# Group-index bandwidth sum rule of a periodic guide

A slow-light guide has a large group index over some frequency window, and the lattice period limits the product of the two. For one monotone segment of an isolated band, with $K$ the Bloch wavenumber and $a$ the period along the guide,

$$\int_{\omega_1}^{\omega_2} n_g\,d\omega = c\,\Delta K \le \frac{\pi c}{a},
\qquad
\bar n_g\,\frac{\Delta\omega}{\omega_0}\le\frac{\lambda_0}{2a}.$$

**Conventions.**

- Fields vary as $e^{-i\omega t}$, and frequencies are angular.
- The group index is the magnitude $n_g=c\,|dK/d\omega|$, so that bands of falling and rising slope are treated alike.
- The window runs from $\omega_1$ to $\omega_2$, with $\Delta\omega=\omega_2-\omega_1$ and centre $\omega_0=(\omega_1+\omega_2)/2$.
- The vacuum wavelength at the centre is $\lambda_0=2\pi c/\omega_0$.
- The mean is taken over frequency: $\bar n_g=\frac{1}{\Delta\omega}\int_{\omega_1}^{\omega_2} n_g\,d\omega$.
- $\Delta K$ is the positive length of the $K$ interval that the segment covers.

Cover the lines below each question until you have an answer.

## Route 1: the symmetry of the band

### Step 1. Turn the integral into a length

On a monotone segment each frequency belongs to one $K$, and $dK/d\omega$ keeps its sign.

> **Predict.** What does the integral of $n_g$ retain of the shape of the band?

It retains the end points:

$$\int_{\omega_1}^{\omega_2} n_g\,d\omega
= c\int_{\omega_1}^{\omega_2}\left|\frac{dK}{d\omega}\right|d\omega
= c\,|K(\omega_2)-K(\omega_1)| = c\,\Delta K .$$

At a band edge $d\omega/dK$ can vanish, and $n_g$ then diverges. The integral is taken as the limit from inside the segment. Since $K(\omega)$ is continuous up to the edge, the limit is finite and the formula stands.

### Step 2. Find the symmetries of the solutions

Let the guide be non-magnetic and lossless, with a real permittivity $\varepsilon$ that has period $a$ along $x$. The magnetic field obeys

$$\nabla\times\left(\frac1\varepsilon\nabla\times\mathbf H\right)=\frac{\omega^2}{c^2}\,\mathbf H,
\qquad \mathbf H=e^{iKx}\,\mathbf u(\mathbf r),$$

where $\mathbf u$ has period $a$ along $x$.

> **Predict.** Which two changes of $K$ leave the set of guided frequencies as it was?

First, $e^{2\pi i x/a}$ itself has period $a$. It can be moved between the exponential and $\mathbf u$, so $K$ and $K+2\pi/a$ label the same solutions.

Second, take the complex conjugate of the wave equation. Since $\varepsilon$ and $\omega$ are real, $\mathbf H^*$ solves it at the same frequency. Its Bloch wavenumber is $-K$.

Combine the two at a distance $\delta$ beyond the zone edge:

$$\frac{\pi}{a}+\delta\;\longrightarrow\;-\frac{\pi}{a}-\delta\;\longrightarrow\;\frac{\pi}{a}-\delta .$$

The set of guided frequencies is therefore mirror-symmetric about $K=\pi/a$. Conjugation alone makes it mirror-symmetric about $K=0$.

### Step 3. Bound the length

Call a band isolated if, close to each of its points $(K,\omega)$, the guide has no guided solutions besides those of the band. Suppose that such a band passes through $K=\pi/a$. For small $\delta$, the mirror image of a point of the band lies close to the same zone-edge point. By isolation it belongs to the same band, so

$$\omega\!\left(\frac{\pi}{a}+\delta\right)=\omega\!\left(\frac{\pi}{a}-\delta\right).$$

> **Predict.** Can a strictly monotone segment continue through $\pi/a$?

It cannot, because two different wavenumbers on it would share a frequency. The same holds at $K=0$ and, by periodicity, at every integer multiple of $\pi/a$. A monotone segment fits between two neighbouring multiples, and

$$\Delta K\le\frac{\pi}{a}.$$

### Step 4. Pass to the mean

By the definition of the mean, $\bar n_g\,\Delta\omega=c\,\Delta K\le\pi c/a$. Divide by $\omega_0=2\pi c/\lambda_0$:

$$\bar n_g\,\frac{\Delta\omega}{\omega_0}\le\frac{\pi c}{a}\cdot\frac{\lambda_0}{2\pi c}=\frac{\lambda_0}{2a}.$$

Equality holds when the segment covers the full interval from one multiple of $\pi/a$ to the next.

## Route 2: the transfer matrix of one cell

This route starts from what one cell does to waves that enter and leave it. Its bound comes from the trace of a matrix.

### Step 1. Constrain the matrix

At each cell boundary let $A$ be the forward and $B$ the backward amplitude, scaled so that the net power flow is $|A|^2-|B|^2$. One cell acts as

$$\begin{pmatrix}A'\\B'\end{pmatrix}=M(\omega)\begin{pmatrix}A\\B\end{pmatrix}.$$

Time reversal conjugates the amplitudes and exchanges their directions, $(A,B)\to(B^*,A^*)$. If the reversed fields obey the same $M$, then $M_{22}=M_{11}^*$ and $M_{21}=M_{12}^*$:

$$M=\begin{pmatrix}\alpha&\beta\\ \beta^*&\alpha^*\end{pmatrix}.$$

> **Predict.** What does the absence of loss add?

Put $A=1$, $B=0$ at the input. The output is $A'=\alpha$, $B'=\beta^*$, and equal power flow on both sides requires $|\alpha|^2-|\beta|^2=1$. This is $\det M=1$.

### Step 2. Find the Bloch phase

A Bloch wave gains a factor $\mu=e^{i\phi}$ per cell. The eigenvalue equation of $M$ is

$$\mu^2-2T\mu+1=0,\qquad T(\omega)=\tfrac12\,\mathrm{Tr}\,M=\mathrm{Re}\,\alpha .$$

Dividing by $2\mu$ gives

$$\cos\phi=T(\omega).$$

The phase is real when $-1\le T\le1$, which defines a pass band. Choose $\phi=\arccos T$, between $0$ and $\pi$. It equals $Ka$ up to a sign and a multiple of $2\pi$, neither of which changes $|d\phi/d\omega|=a\,|dK/d\omega|$.

### Step 3. Write the group index through the trace

Differentiate $\cos\phi=T$ to get $-\sin\phi\,d\phi/d\omega=dT/d\omega$. Hence

$$n_g=\frac{c}{a}\left|\frac{d\phi}{d\omega}\right|
=\frac{c}{a}\,\frac{|dT/d\omega|}{\sqrt{1-T^2}} .$$

> **Predict.** Let $T$ be monotone in the window. Which variable removes the details of the cell from the integral?

Use $T$ itself. With $T_<$ and $T_>$ the smaller and larger of its two end values,

$$\int_{\omega_1}^{\omega_2}n_g\,d\omega
=\frac{c}{a}\int_{T_<}^{T_>}\frac{dT}{\sqrt{1-T^2}}
\le\frac{c}{a}\int_{-1}^{1}\frac{dT}{\sqrt{1-T^2}}
=\frac{\pi c}{a}.$$

The inequality follows because the integrand is positive and the end values lie between $-1$ and $1$. The first integral equals $\arccos T_<-\arccos T_>=a\,\Delta K$, which restores the equality $\int n_g\,d\omega=c\,\Delta K$. Division by $\Delta\omega$ gives the mean, and multiplication by $\Delta\omega/\omega_0$ gives the bound $\lambda_0/(2a)$ again.

### Step 4. Test it on a cell you can solve

Take a model cell: a uniform stretch of length $a$ and constant index $n$, followed or preceded by a thin reflector. The reflector has a frequency-independent real reflection amplitude $r$ and transmission amplitude $\tau=\sqrt{1-r^2}$, with $0<\tau<1$. With $\theta=n\omega a/c$,

$$M=\begin{pmatrix}e^{i\theta}&0\\0&e^{-i\theta}\end{pmatrix}
\frac1\tau\begin{pmatrix}1&r\\r&1\end{pmatrix},
\qquad T=\frac{\cos\theta}{\tau}.$$

The first pass band above $\theta=0$ runs from $\theta=\arccos\tau$ to $\theta=\pi-\arccos\tau$, a width of $2\arcsin\tau$.

> **Predict.** A stronger reflector narrows this band. What happens to the mean group index over the whole band?

$T$ runs from $1$ to $-1$, so the integral of $n_g$ stays at $\pi c/a$. The width is $\Delta\omega=2c\arcsin\tau/(na)$, and therefore

$$\bar n_g=\frac{\pi n}{2\arcsin\tau}.$$

At $\tau=1/2$ this is $3n$. The narrower band has the larger mean, and their product is unchanged.

## What each route assumes

**Both routes** need a lossless guide with time-reversal symmetry and a segment on which $\omega$ is a monotone function of $K$. Both compare solutions at one frequency, so a real permittivity may itself depend on frequency.

**Route 1** assumes an isolated band in the sense of Step 3. It uses the full vector field and places no limit on the number of decaying fields at a cell boundary.

**Route 2** assumes that one forward and one backward amplitude describe the field at each cell boundary. It replaces isolation by the condition that $T$ is monotone in the window.

> **Predict.** Suppose that the guide maps onto itself under a mirror reflection across its axis combined with a shift by $a/2$. Does Route 1 still apply through the zone edge?

Call this combined operation $G$. Applied twice, it is a shift by $a$, so its eigenvalue $g$ on a Bloch wave obeys $g^2=e^{iKa}$. At $K=\pi/a$ this gives $g=\pm i$. Complex conjugation keeps the frequency, returns $K$ to an equivalent zone-edge value, and exchanges $i$ with $-i$. The solutions come in pairs there, and isolation fails.

Now follow the branch with $g=e^{iKa/2}$. It repeats after $4\pi/a$, and conjugation makes it even in $K$. It is therefore mirror-symmetric about $0$ and $2\pi/a$. If it is isolated among solutions with the same $g$, the argument of Step 3 gives $\Delta K\le2\pi/a$, and the bound becomes $\lambda_0/a$. In Route 2 the same crossing appears as a turning point: when $\phi$ passes through $\pi$, $T=\cos\phi$ reaches $-1$ and rises again.

## Apply it to a guide with shifted hole rows

Consider a model of a silicon membrane guide whose hole rows are shifted to shape the band. Its band is isolated, and its period is an assumed 410 nm. The target is a mean group index of 30 around a vacuum wavelength of 1550 nm.

> **Predict.** The shifts reshape $\omega(K)$ but keep the period. Can they raise the ceiling at fixed $\lambda_0$?

They cannot, because the ceiling contains $\lambda_0$ and $a$ alone. Here $\lambda_0/(2a)$ is 1.89, and the fractional bandwidth $F=\Delta\omega/\omega_0$ is at most 0.0630.

Suppose that the design has a window with $F$ equal to 0.008. Then $\bar n_gF$ is 0.240, and the window takes up a fraction 0.127 of the half zone $0\le K\le\pi/a$.

### Tighten the ceiling with the light line

Let the cladding have a uniform index $n_c$, with an assumed value of 1. Map the segment into the half zone, using the symmetries of Route 1. A field harmonic of wavenumber $q$ along the guide has the squared transverse wavenumber $(n_c\omega/c)^2-q^2$ in the cladding, and it decays away from the guide when this is negative.

The harmonics have $q=K+2\pi m/a$ with integer $m$, and in the half zone $|q|\ge K$. Thus all of them decay if $K>n_c\omega/c$. Require the segment to lie in this region, its end points at most on the boundary.

> **Predict.** Which part of the half zone is lost?

At the smallest $K$ of the segment the frequency is at least $\omega_1$, so this $K$ is at least $n_c\omega_1/c$. Hence

$$\Delta K\le\frac{\pi}{a}-\frac{n_c\omega_1}{c}.$$

With $\omega_1=\omega_0(1-F/2)$, multiplication by $c/\omega_0$ gives

$$\bar n_gF\le\frac{\lambda_0}{2a}-n_c\left(1-\frac F2\right).$$

Collect the terms in $F$. For $\bar n_g>n_c/2$,

$$F\le\frac{\lambda_0/(2a)-n_c}{\bar n_g-n_c/2}.$$

For the model guide the limit is now 0.0302, below the earlier 0.0630. The window edges lie at the wavelengths $\lambda_0/(1\pm F/2)$, so its width in wavelength is

$$\Delta\lambda=\frac{\lambda_0F}{1-F^2/4}.$$

At the tighter limit this is 46.8 nm. The chosen window is 12.4 nm wide and satisfies both bounds.

> **Last prediction.** Keep $F$ at 0.008 and raise $\bar n_g$ instead. Where does the tighter bound stop you?

Divide its right-hand side by $F$. The mean group index can be at most 112.

Both ceilings on $F$ fall as $\bar n_g$ rises, with the light-line ceiling the lower one throughout, and the chosen window lies beneath both. The curves show the largest $F$ that each bound allows against $\bar n_g$, for $\lambda_0$ = 1550 nm, $a$ = 410 nm and $n_c$ = 1. Moving right from the chosen window at fixed $F$, you meet the tighter ceiling at $\bar n_g$ = 112.

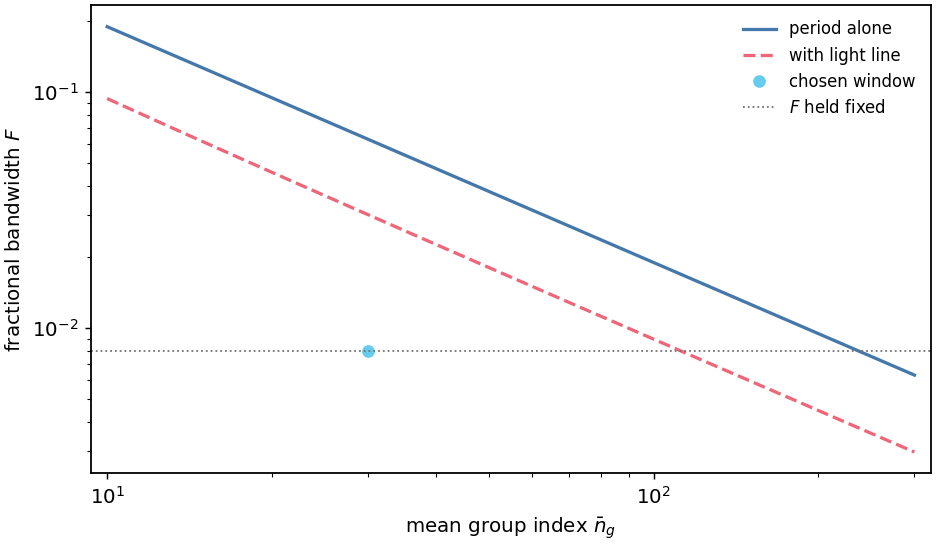

